# Which way does the start-up lag of SiCl₄ epitaxy move when I change the reactor conditions?

I am modelling silicon epitaxy from SiCl₄ in H₂ at 1 atm and 1400 K, with a stagnant gas layer 1 cm thick above the wafer. At $t=0$ I switch on a SiCl₄ mole fraction of 0.5 % at the outer edge of the layer, which holds no precursor until then. At late times the film thickness follows a straight line that misses the origin,

$$h(t)\simeq G_{ss}\,(t-t_{\rm lag}).$$

In which direction does $t_{\rm lag}$ move, and by how much, if I make one of these changes?

1. Double the SiCl₄ mole fraction.
2. Double the surface rate constant.
3. Halve the thickness of the layer.
4. Lower the total pressure to a tenth.
5. Lower the temperature by 100 K.

For change 2, I have two arguments that contradict each other. A more reactive wafer drains the layer while it is filling, so the lag should grow. But a more reactive wafer also leaves less precursor in the layer at steady state, so there is less filling to wait for and the lag should shrink. Which is right? And does a shorter lag mean that less film is missing?

---

## Answer

The lag is unchanged by 1, shortened by 2, 3 and 4, and lengthened by 5. Your second argument gives the right sign, and a shorter lag can go with more missing film. All of this follows once the lag is written as a weighted integral of the steady concentration profile.

### The model

Put the wafer at $x=0$ and the outer edge at $x=d$. The gas is ideal, isothermal and at rest. The precursor is dilute, has number density $C(x,t)$ and diffusivity $D$, and does not react in the gas. The wafer consumes it in an irreversible first-order reaction with rate constant $k_s$, and each consumed molecule adds one silicon atom to the film at once. The model contains no etching by HCl and no motion of the boundaries. Then

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=0,\qquad C(d,t)=C_0\quad(t>0).$$

The flux $J$, counted positive into the wafer, and the film thickness $h$ obey

$$J=D\left.\frac{\partial C}{\partial x}\right|_{x=0}=k_sC(0,t),\qquad N\dot h=J,\qquad h(0)=0,$$

where $N$ is the number density of atoms in the film. For mole fraction $y$, total pressure $P$ and temperature $T$, the ideal gas law and two assumed scaling laws give

$$C_0=\frac{yP}{k_BT},\qquad D\propto\frac{T^{\,n}}{P},\qquad k_s\propto e^{-E_a/k_BT},$$

with $n>1$ and $E_a>k_BT$. I take $k_s$ to be independent of $P$, and both $k_s$ and $D$ to be independent of $y$. The thickness $d$ is a separate parameter, held fixed when $P$ or $T$ changes. Each comparison is between two runs that both start from an empty layer.

### The lag as a weighted content of the layer

Define

$$B=\frac{k_sd}{D},\qquad \theta=\frac{1}{1+B}.$$

The steady profile is linear, and the two boundary conditions fix it:

$$C_{ss}(x)=C_0\left[\theta+(1-\theta)\frac{x}{d}\right].$$

Thus $\theta$ is the steady concentration at the wafer as a fraction of $C_0$. The steady growth rate is

$$G_{ss}=\frac{k_s\theta C_0}{N}=\frac{C_0}{N\,(1/k_s+d/D)}.\tag{1}$$

Now weight the precursor in the layer by its distance from the outer edge:

$$M(t)=\int_0^d(d-x)\,C(x,t)\,\mathrm dx.$$

Insert the diffusion equation into $\dot M$, integrate by parts, and use $C(0,t)=J/k_s$:

$$\dot M=-Jd+D\,[C_0-C(0,t)]=DC_0-\left(d+\frac{D}{k_s}\right)J.$$

Integrating in time from $M(0)=0$, with $J=N\dot h$, gives for every $t>0$

$$h(t)=G_{ss}\left[t-\frac{M(t)}{DC_0}\right].\tag{2}$$

At late times $C$ tends to $C_{ss}$, as the last section shows. The lag is therefore

$$t_{\rm lag}=\frac{1}{DC_0}\int_0^d(d-x)\,C_{ss}\,\mathrm dx=\frac{d^2}{D}\left[\frac{\theta}{2}+\frac{1-\theta}{6}\right].\tag{3}$$

Three equivalent forms are

$$\boxed{t_{\rm lag}=\frac{d^2}{6D}\,\frac{3+B}{1+B}}=\frac{d^2}{6D}(1+2\theta)=\frac{d^2}{6D}+\frac{d^2}{3(D+k_sd)}.\tag{4}$$

The lag is a diffusion time $d^2/6D$ multiplied by a shape factor $1+2\theta$. The shape factor tends to 3 for a flat profile ($B\to0$) and to 1 for a triangular one ($B\to\infty$).

### The signs, by reasoning

**1. More precursor.** The problem is linear in $C_0$, so the weighted content $M$ and the driving term $DC_0$ double together. Their ratio, the lag, stays the same, while the growth rate doubles.

**2. A faster surface.** Raising $k_s$ lowers $\theta$, and with it the steady profile at every $x<d$. The integral in (3) shrinks while $DC_0$ stays fixed, so the lag shortens. Your first argument treats the profile to be reached as fixed, whereas the extra consumption lowers that profile. The effect is bounded: the whole range from an inert wafer to a perfect sink changes the lag by a factor of 3.

**3. A thinner layer.** Halving $d$ cuts the diffusion time to a quarter. It also halves $B$, which makes the profile fuller and raises the shape factor. That factor cannot rise by more than 3, so the lag falls to between 1/4 and 3/4 of its former value.

**4. Lower pressure.** At a tenth of the pressure, $D$ is ten times larger and the diffusion time is a tenth as long. Again $B$ falls and the fuller profile offsets part of the gain. The lag falls to between one tenth and three tenths of its former value.

**5. Lower temperature.** Cooling lowers both $D$ and $k_s$. In the last form of (4) both denominators become smaller, so the lag lengthens.

### The sizes, from one exponent

The logarithmic slope of the shape factor is $-\sigma$, where

$$\sigma=-\frac{\mathrm d}{\mathrm d\ln B}\ln\frac{3+B}{1+B}=\frac{2B}{(1+B)(3+B)}=\frac{2}{4+B+3/B}.$$

Since $\delta\ln B=\delta\ln k_s+\delta\ln d-\delta\ln D$, equations (4) and (1) give, to first order in the changes,

$$\delta\ln t_{\rm lag}=(2-\sigma)\,\delta\ln d-(1-\sigma)\,\delta\ln D-\sigma\,\delta\ln k_s,\tag{5}$$

$$\delta\ln G_{ss}=\delta\ln C_0+\theta\,\delta\ln k_s+(1-\theta)(\delta\ln D-\delta\ln d).\tag{6}$$

The sum $B+3/B$ has its minimum $2\sqrt3$ at $B=\sqrt3$. Hence

$$0<\sigma\le2-\sqrt3,$$

and the upper limit equals 0.268. For equal small fractional changes, the lag therefore responds most to $d$, less to $D$ and least to $k_s$, whatever the value of $B$.

Because the bound holds for every $B$, it can be integrated over a finite change. Without knowing $k_s$ or $D$, you can say that:

- doubling $k_s$ multiplies the lag by a factor between 0.830 and 1;
- halving $d$ multiplies it by a factor between 1/4 and 0.301;
- lowering $P$ to a tenth multiplies it by a factor between one tenth and 0.185.

For pressure and temperature at fixed $y$, insert the scaling laws into (5) and (6). With $\varepsilon=E_a/k_BT$,

$$\frac{\partial\ln t_{\rm lag}}{\partial\ln P}=1-\sigma,\qquad \frac{\partial\ln G_{ss}}{\partial\ln P}=\theta,$$

$$\frac{\partial\ln t_{\rm lag}}{\partial\ln T}=-(1-\sigma)\,n-\sigma\varepsilon,\qquad \frac{\partial\ln G_{ss}}{\partial\ln T}=\theta\varepsilon+(1-\theta)\,n-1.$$

The last expression is positive, because $\theta\varepsilon+(1-\theta)n$ is a weighted mean of two numbers greater than 1. Lowering the pressure and lowering the temperature thus both slow the growth, but they move the lag in opposite directions.

### The numbers

For your reference conditions I assume these round model parameters:

- $D$ = 5 cm²/s and $n$ = 1.75;
- $k_s$ = 10 cm/s and $E_a$ = 2 eV;
- $N$ = 5 × 10²² cm⁻³.

The results below belong to this model. It has $C_0$ = 2.62 × 10¹⁶ cm⁻³, $B$ = 2 and $\sigma$ = 0.267. Equations (1) and (4) give $G_{ss}$ = 17.5 nm/s and $t_{\rm lag}$ = 55.6 ms. The missing film, defined as $\Delta h=G_{ss}t_{\rm lag}$, is 0.971 nm.

To estimate each change, integrate (5) with $\sigma$ frozen at its reference value. With primes marking the changed run,

$$\frac{t'_{\rm lag}}{t_{\rm lag}}\approx\left(\frac{d'}{d}\right)^{2-\sigma}\left(\frac{D}{D'}\right)^{1-\sigma}\left(\frac{k_s}{k_s'}\right)^{\sigma}.\tag{7}$$

The table sets this estimate beside the full result (4). Each ratio is the changed value divided by the reference value.

| Change | $B$ | Lag (ms) | Lag ratio from (7) | Lag ratio from (4) | $G_{ss}$ ratio | $\Delta h$ ratio |
|---|---|---|---|---|---|---|
| Reference | 2 | 55.6 | 1 | 1 | 1 | 1 |
| 1. $y$ doubled | 2 | 55.6 | 1 | 1 | 2 | 2 |
| 2. $k_s$ doubled | 4 | 46.7 | 0.831 | 0.840 | 1.20 | 1.008 |
| 3. $d$ halved | 1 | 16.7 | 0.301 | 0.300 | 1.50 | 0.450 |
| 4. $P$ to a tenth | 0.200 | 8.89 | 0.185 | 0.160 | 0.250 | 0.0400 |
| 5. $T$ to 1300 K | 0.636 | 84.3 | 1.55 | 1.52 | 0.552 | 0.837 |

Every sign agrees with the reasoning, and the ratios for changes 2, 3 and 4 lie inside their bounds. Among changes 2, 3 and 5, the largest deviation of the estimate from the full result is 1.8 %. For change 4 it is 15 % too high. There $\sigma$ ends at 0.104, so the frozen value overstates the offset from the fuller profile.

In change 5, cooling multiplies $k_s$ by 0.279 and $D$ by 0.878. At the reference point $\varepsilon$ = 16.6, so the surface contributes $\sigma\varepsilon$ = 4.42 to the magnitude of the temperature exponent, and diffusion contributes $(1-\sigma)n$ = 1.28. The surface term is the larger one: $k_s$ has the smallest exponent in (5), but it changes much faster with temperature than $D$ does.

In change 4 you could hold the SiCl₄ partial pressure fixed instead of the mole fraction. The lag is then the same as in the table, because $C_0$ drops out of it. The growth rate is multiplied by 2.50 instead of 0.250.

### Does a shorter lag mean less missing film?

Multiplying (1) by (4) gives

$$\Delta h=\frac{C_0d}{N}\,g(B),\qquad g(B)=\frac{B(3+B)}{6(1+B)^2}.$$

Here $C_0d/N$ is the thickness of film that a layer filled uniformly to $C_0$ would supply, 5.24 nm in the reference run. The response to the surface rate constant is

$$\frac{\partial\ln\Delta h}{\partial\ln k_s}=\theta-\sigma=\frac{3-B}{(1+B)(3+B)}.$$

It changes sign at $B=3$. Below that value, a faster surface raises the growth rate by a larger fraction than it shortens the lag, so more film is missing. Above it, the shortening of the lag wins. The maximum is $g(3)$ = 0.1875, so for any $k_s$

$$\Delta h\le g(3)\,\frac{C_0d}{N},$$

which is 0.983 nm for the reference values of $C_0$ and $d$.

Change 2 steps across this maximum. The lag falls by 16 %, yet the missing film rises by 0.8 %. Change 5 shows the converse: the lag rises by 52 % while the missing film falls by 16 %.

The missing film passes through a shallow maximum at $B=3$, whereas the lag falls steadily as the wafer becomes more reactive. The plot shows both, divided by their reference values, as $k_s$ varies at fixed $C_0$, $d$ = 1 cm and $D$ = 5 cm²/s. The vertical lines at $B$ = 2 and 4 mark the two runs of change 2, which lie on either side of the maximum and miss almost the same amount of film.

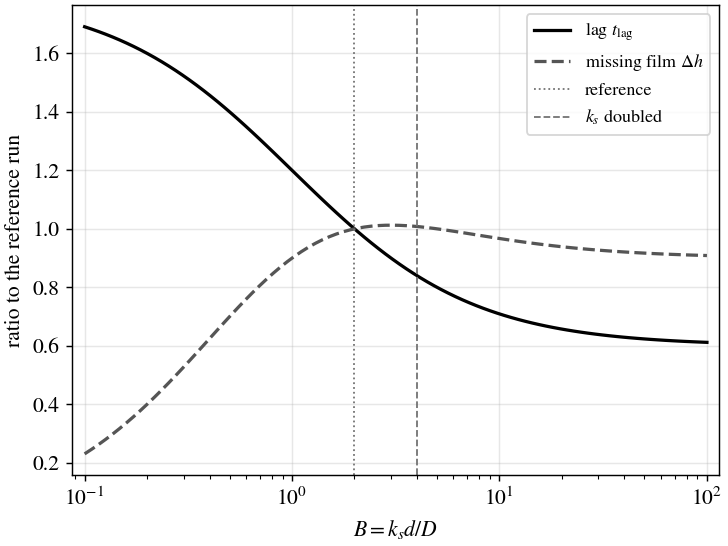

### How late is "late"?

Put $\xi=1-x/d$. The difference $C_{ss}-C$ obeys the diffusion equation with homogeneous boundary conditions, so it has the Sturm–Liouville expansion

$$C_{ss}-C=C_0\sum_{j=1}^\infty b_j\sin(\mu_j\xi)\,e^{-\mu_j^2Dt/d^2},\qquad \mu_j\cot\mu_j=-B,$$

with one root $\mu_j$ in each interval $(j-\tfrac12)\pi<\mu_j<j\pi$. Every term decays, which establishes the limit used in (3).

At $t=0$ the left side equals $C_{ss}$. The projection of $C_{ss}/C_0$ on $\sin\mu_j\xi$ over $0<\xi<1$ is $1/\mu_j$. Dividing by the integral of $\sin^2\mu_j\xi$ gives

$$b_j=\frac{2(\mu_j^2+B^2)}{\mu_j(\mu_j^2+B^2+B)}.$$

The root condition also gives $\int_0^1\xi\sin(\mu_j\xi)\,\mathrm d\xi=(1+B)\sin\mu_j/\mu_j^2$ and $\sin^2\mu_j=\mu_j^2/(\mu_j^2+B^2)$. Equation (2) then becomes

$$t-\frac{h(t)}{G_{ss}}=t_{\rm lag}-\frac{d^2}{D}\sum_{j=1}^\infty a_j\,e^{-\mu_j^2Dt/d^2},\qquad a_j=\frac{2(1+B)}{\mu_j\sin\mu_j\,(\mu_j^2+B^2+B)}.$$

"Late" therefore means long compared with the slowest decay time, $t_1=d^2/(D\mu_1^2)$. In the reference run $\mu_1$ = 2.29 and $t_1$ = 38.2 ms. At $t=5t_{\rm lag}$, which is 278 ms, the apparent lag $t-h/G_{ss}$ falls short of $t_{\rm lag}$ by 0.077 %.

The function $-\mu\cot\mu$ rises monotonically from 0 to infinity between $\pi/2$ and $\pi$, so $\mu_1$ increases with $B$. Doubling $k_s$ lowers $t_1$ to 30.3 ms. A more reactive wafer thus shortens both the lag and the time constant with which the film thickness approaches its straight line.